# Two-state positron trapping and the vacancy density

**The result to be annotated.** Positrons annihilate at rate $\lambda_B=1/\tau_B$ in the bulk state and at rate $\lambda_D=1/\tau_D$ in a vacancy, with $\lambda_B>\lambda_D$. Vacancies of one kind trap them at rate $\kappa$ and do not release them. The lifetime spectrum then has two exponential components with intensities $I_1$ and $I_2$, and

$$\kappa=\frac{I_2}{I_1}(\lambda_B-\lambda_D),\qquad \bar\tau=\tau_B\,\frac{1+\kappa\tau_D}{1+\kappa\tau_B},\qquad n_V=\frac{\kappa}{\nu}.$$

Here $\bar\tau$ is the mean lifetime, $n_V$ the number of vacancies per volume, and $\nu$ the specific trapping coefficient, in volume per time. Component 2 is the one with the longer lifetime. The notes below derive the three formulas and then apply them.

## Note 1. On "the trapping rate is proportional to the density"

Take a crystal of volume $V$ with $N_V$ identical vacancies. The premise is that a positron in the bulk state has the uniform probability density $1/V$ for as long as it stays in that state. One vacancy captures it at a rate proportional to the probability density at its site. Call the factor $\nu$, so that one vacancy contributes the rate $\nu/V$.

Captures by different vacancies are mutually exclusive events, so their rates add:

$$\kappa=N_V\,\frac{\nu}{V}=\nu\,n_V .$$

This is the third formula. It fixes the unit of $\nu$: a rate divided by a number density is a volume per time.

A coefficient may instead be defined per atomic fraction, $\kappa=\mu\,c$ with $c=n_V/n_{\rm at}$ and $n_{\rm at}$ the number of atoms per volume. Comparing the two definitions gives $\nu=\mu/n_{\rm at}$. The quotient $\kappa/\mu$ is therefore a fraction, and it must be multiplied by $n_{\rm at}$ to become a density.

## Note 2. On "the rate equations"

Let $n_B(t)$ and $n_D(t)$ be the probabilities that a positron is alive at time $t$ in the bulk state and in a vacancy. Time starts when the positron has thermalised, and the premise is that it is then in the bulk state: $n_B(0)=1$, $n_D(0)=0$.

The bulk state loses positrons by annihilation and by trapping. The vacancy state gains what the bulk state loses by trapping, and it loses positrons by annihilation alone. Hence

$$\frac{dn_B}{dt}=-(\lambda_B+\kappa)\,n_B,\qquad \frac{dn_D}{dt}=\kappa\,n_B-\lambda_D\,n_D ,$$

with all three rates constant in time.

## Note 3. On "solving these equations gives"

Two abbreviations shorten the algebra:

$$\Lambda_1=\lambda_B+\kappa,\qquad \Delta=\lambda_B-\lambda_D>0 .$$

The first equation contains $n_B$ alone, and its solution is $n_B=e^{-\Lambda_1t}$. Insert it into the second equation and multiply by $e^{\lambda_Dt}$. The two terms with $n_D$ combine into one derivative:

$$\frac{d}{dt}\left(e^{\lambda_Dt}n_D\right)=\kappa\,e^{-(\Lambda_1-\lambda_D)t}.$$

The exponent contains $\Lambda_1-\lambda_D=\Delta+\kappa$, which is positive, so the division in the next step is allowed. Integrate from 0 to $t$, use $n_D(0)=0$, and multiply by $e^{-\lambda_Dt}$:

$$n_D=\frac{\kappa}{\Delta+\kappa}\left(e^{-\lambda_Dt}-e^{-\Lambda_1t}\right).$$

The probability of being alive in either state is $n=n_B+n_D$. The coefficient of $e^{-\Lambda_1t}$ in this sum is $1-\kappa/(\Delta+\kappa)=\Delta/(\Delta+\kappa)$. Therefore

$$n(t)=I_1e^{-\Lambda_1t}+I_2e^{-\lambda_Dt},\qquad I_1=\frac{\Delta}{\Delta+\kappa},\qquad I_2=\frac{\kappa}{\Delta+\kappa}.$$

The two coefficients add up to 1, as $n(0)=1$ demands. Both are positive for $\kappa>0$.

The component lifetimes are $\tau_1=1/(\lambda_B+\kappa)$ and $\tau_2=\tau_D$. The first is shorter than $\tau_B$, because trapping removes positrons from the bulk state in addition to annihilation. The second does not depend on the vacancy density.

## Note 4. On "the intensities"

A spectrometer that counts annihilations against time records the annihilation rate, not the survival probability. Assume that background has been subtracted and that the time resolution has been removed from the spectrum. Adding the two rate equations cancels the trapping term, and the recorded curve, normalised to one positron, is

$$S(t)=-\frac{dn}{dt}=\lambda_Bn_B+\lambda_Dn_D=I_1\Lambda_1e^{-\Lambda_1t}+I_2\lambda_De^{-\lambda_Dt}.$$

The area under the first term is $I_1$ and the area under the second is $I_2$. The intensities in the result are thus areas of spectral components.

The heights of the components at $t=0$ are $A_1=I_1\Lambda_1$ and $A_2=I_2\lambda_D$. Their ratio is

$$\frac{A_2}{A_1}=\frac{I_2}{I_1}\,\frac{\lambda_D}{\Lambda_1}.$$

If heights are put in the place of areas, the trapping rate comes out multiplied by $\lambda_D/\Lambda_1=\tau_1/\tau_2$. This factor is smaller than 1, so the vacancy density is then underestimated.

## Note 5. On "hence the trapping rate"

Divide the two intensities. Their common denominator cancels:

$$\frac{I_2}{I_1}=\frac{\kappa}{\Delta}\qquad\Longrightarrow\qquad \kappa=\frac{I_2}{I_1}\,(\lambda_B-\lambda_D).$$

This is the first formula. The difference of the rates enters, not $\lambda_B$ itself, because $\Delta+\kappa$ is the difference between the two decay constants of the spectrum.

The case $\lambda_B=\lambda_D$ shows why the premise $\lambda_B>\lambda_D$ is needed. Adding the rate equations then gives $dn/dt=-\lambda_Bn$, so that $n=e^{-\lambda_Bt}$ for every $\kappa$. The lifetime spectrum carries no information on trapping in that case.

## Note 6. On "the fraction of trapped positrons"

The intensity $I_2$ is not the probability that a positron annihilates in a vacancy. Call that probability $\eta$. A positron in the bulk state leaves it by annihilation at rate $\lambda_B$ or by trapping at rate $\kappa$, and every trapped positron annihilates in its vacancy. Hence

$$\eta=\frac{\kappa}{\lambda_B+\kappa},\qquad \frac{I_2}{\eta}=\frac{\lambda_B+\kappa}{\lambda_B-\lambda_D+\kappa}>1 .$$

The reason lies in the form of $n_D$. Annihilations in vacancies contribute $\lambda_Dn_D$ to the spectrum, and this contains the term $-\lambda_DI_2e^{-\Lambda_1t}$. The delayed filling of the vacancies thus lowers the first component. Its area is smaller than the share $1-\eta$ of positrons that annihilate in the bulk state, and the area of the second component exceeds $\eta$ by the same amount.

## Note 7. On "the mean lifetime"

The mean lifetime is the mean of $t$ with the weight $S(t)=-dn/dt$. Integrate by parts. The boundary term $t\,n(t)$ vanishes at both ends, and

$$\bar\tau=\int_0^\infty t\,S\,dt=\int_0^\infty n\,dt=T_B+T_D,$$

where $T_B$ and $T_D$ are the time integrals of $n_B$ and $n_D$. They are the mean times spent in the two states.

These integrals follow from the rate equations without the solutions. Integrate both equations from 0 to infinity, where both probabilities have decayed to zero:

$$-1=-(\lambda_B+\kappa)T_B,\qquad 0=\kappa T_B-\lambda_DT_D .$$

So $T_B=1/(\lambda_B+\kappa)$ and $T_D=\kappa\tau_DT_B$. Their sum, with numerator and denominator multiplied by $\tau_B$, is the second formula:

$$\bar\tau=\frac{1+\kappa\tau_D}{\lambda_B+\kappa}=\tau_B\,\frac{1+\kappa\tau_D}{1+\kappa\tau_B}.$$

Integrating the two-exponential form of $n$ gives the same quantity as $\bar\tau=I_1\tau_1+I_2\tau_2$. In terms of $\eta$ it reads $\bar\tau=(1-\eta)\tau_B+\eta\tau_D$. The weights $I_1,I_2$ belong to the component lifetimes $\tau_1,\tau_2$, and the weights $1-\eta,\eta$ belong to the state lifetimes $\tau_B,\tau_D$. The two sets must not be mixed.

## Note 8. On "the mean lifetime also yields the trapping rate"

Multiply the second formula by $1+\kappa\tau_B$ and collect the terms with $\kappa$:

$$\kappa\,\tau_B(\tau_D-\bar\tau)=\bar\tau-\tau_B\qquad\Longrightarrow\qquad \kappa=\frac{1}{\tau_B}\,\frac{\bar\tau-\tau_B}{\tau_D-\bar\tau}.$$

This route needs no separation into components, provided $\tau_B$ and $\tau_D$ are known. For finite positive $\kappa$, Note 6 gives $0<\eta<1$, so $\bar\tau$ lies between $\tau_B$ and $\tau_D$, and both differences are positive. As $\bar\tau$ approaches $\tau_D$ the denominator tends to zero: the mean lifetime saturates while the trapping rate grows without bound.

## Note 9. On "the fit can be checked against the model"

At $t=0$ every positron is in the bulk state, so $S(0)=\lambda_B$. The two-component form of $S$ gives the same number in terms of fitted quantities:

$$\frac{I_1}{\tau_1}+\frac{I_2}{\tau_2}=\frac{1}{\tau_B}.$$

A free fit returns $\tau_1$, $\tau_2$ and $I_2$. The left side can be formed from these three and compared with a separately known bulk lifetime.

The check responds to a broken initial condition. If a fraction $f$ of the positrons starts in vacancies, then $S(0)=(1-f)\lambda_B+f\lambda_D=\lambda_B-f\Delta$. The left side falls below $\lambda_B$, and the bulk lifetime inferred from it is too long.

The same relation removes $\lambda_B$ from the trapping rate. From $\kappa=\Lambda_1-\lambda_B$ and $1-I_1=I_2$,

$$\kappa=\Lambda_1-I_1\Lambda_1-I_2\lambda_D=I_2\left(\frac1{\tau_1}-\frac1{\tau_2}\right).$$

## Note 10. On "without detrapping"

Let vacancies release positrons at rate $\delta$. The bulk equation gains the term $+\delta n_D$, and the vacancy equation gains $-\delta n_D$. A decay constant $\Lambda$ of the coupled equations must then satisfy

$$(\lambda_B+\kappa-\Lambda)(\lambda_D+\delta-\Lambda)-\kappa\delta=0 .$$

At $\Lambda=\lambda_D$ the left side equals $(\Delta+\kappa)\delta-\kappa\delta=\delta\Delta$. This is zero for $\delta=0$ and positive for $\delta>0$. The identification $\tau_2=\tau_D$ therefore rests on the absence of detrapping, and so do the formulas for $\kappa$ that use it.

## Note 11. On "the accuracy of the density"

Write $\ln\kappa=\ln I_2-\ln(1-I_2)+\ln(1/\tau_B-1/\tau_D)$ and differentiate with respect to each quantity, the others being fixed:

$$\frac{\partial\ln\kappa}{\partial I_2}=\frac{1}{I_1I_2},\qquad \frac{\partial\ln\kappa}{\partial\ln\tau_B}=-\frac{\tau_D}{\tau_D-\tau_B},\qquad \frac{\partial\ln\kappa}{\partial\ln\tau_D}=\frac{\tau_B}{\tau_D-\tau_B}.$$

The first derivative is smallest at $I_2=1/2$, where the product $I_1I_2$ is largest, and it diverges towards both ends of the range. The other two grow as the vacancy lifetime approaches the bulk lifetime. Since $n_V=\kappa/\nu$, a relative error of $\nu$ enters the density in full, with the opposite sign to first order.

## Note 12. Numerical illustration: monovacancies after electron irradiation

Electron-irradiated silicon is represented here by a model semiconductor whose sole positron traps are monovacancies. Its parameters are assumed: a bulk lifetime $\tau_B=$ 220 ps, a monovacancy lifetime $\tau_D=$ 270 ps, and a specific trapping coefficient $\nu=$ 2 × 10⁻⁸ cm³/s. The results are those of the model.

A made-up spectrum has been fitted with $\tau_2$ fixed at $\tau_D$. The fit gives $I_2=$ 0.6 with an uncertainty of 0.02, and $\tau_1=$ 172 ps with an uncertainty of 1 ps.

**Trapping rate.** The annihilation rates are $\lambda_B=$ 4.55 ns⁻¹ and $\lambda_D=$ 3.70 ns⁻¹. With $I_1=1-I_2=$ 0.400, Note 5 gives

$$\kappa=\frac{I_2}{I_1}(\lambda_B-\lambda_D),$$

which is 1.26 ns⁻¹.

**Check of the fit.** This trapping rate predicts $\tau_1=1/(\lambda_B+\kappa)=$ 172.2 ps. The fitted value agrees with it within the stated uncertainty. The relation of Note 9, formed from the fitted quantities, returns a bulk lifetime of 219.9 ps.

**Mean lifetime.** The formula of Note 7 gives $\bar\tau=$ 230.9 ps, which is 10.9 ps above the bulk lifetime.

**Vacancy density.** Division by the trapping coefficient gives

$$n_V=\frac{\kappa}{\nu},$$

which is 6.31 × 10¹⁶ cm⁻³. The uncertainty of $I_2$ alone contributes a relative uncertainty of 8.3 percent, or 5.3 × 10¹⁵ cm⁻³. A relative error of $\tau_B$ enters the density enlarged by the factor 5.4, to first order.

The mean lifetime climbs from near $\tau_B$ and levels off towards $\tau_D$ as the vacancy density grows, while $\tau_1$ falls steadily and $\tau_2$ stays constant. The curves show the model lifetimes against $n_V$ on a logarithmic scale, with $\tau_B=$ 220 ps, $\tau_D=$ 270 ps and $\nu=$ 2 × 10⁻⁸ cm³/s held fixed. The vertical line marks the density obtained from the fitted $I_2$, where $\bar\tau$ is still well below saturation.

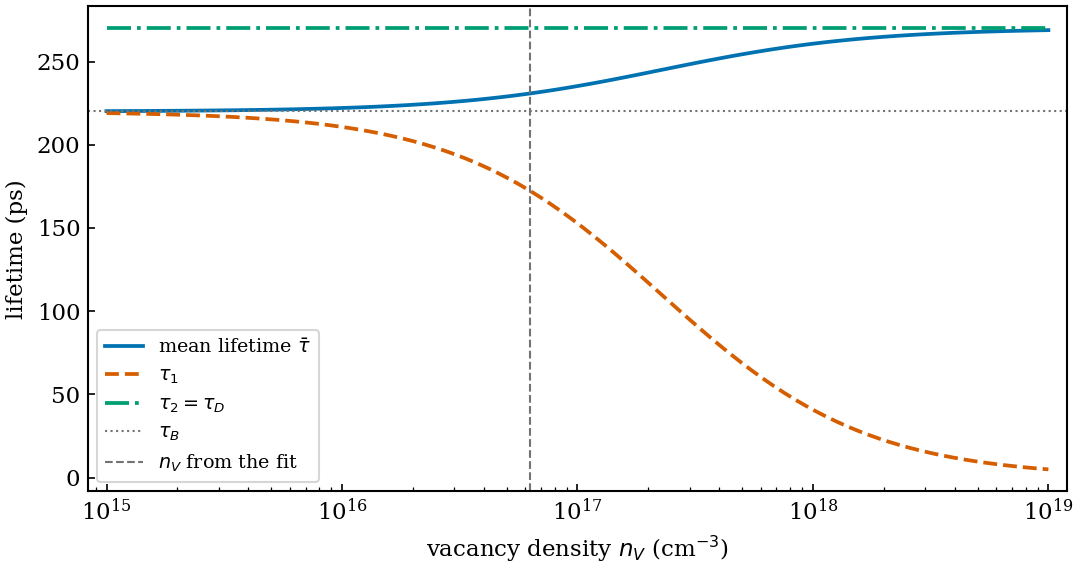

**Two misreadings in numbers.** The fraction of positrons that annihilate in monovacancies is $\eta=$ 0.217, less than half of $I_2$. Component heights used in place of areas would multiply the density by 0.638.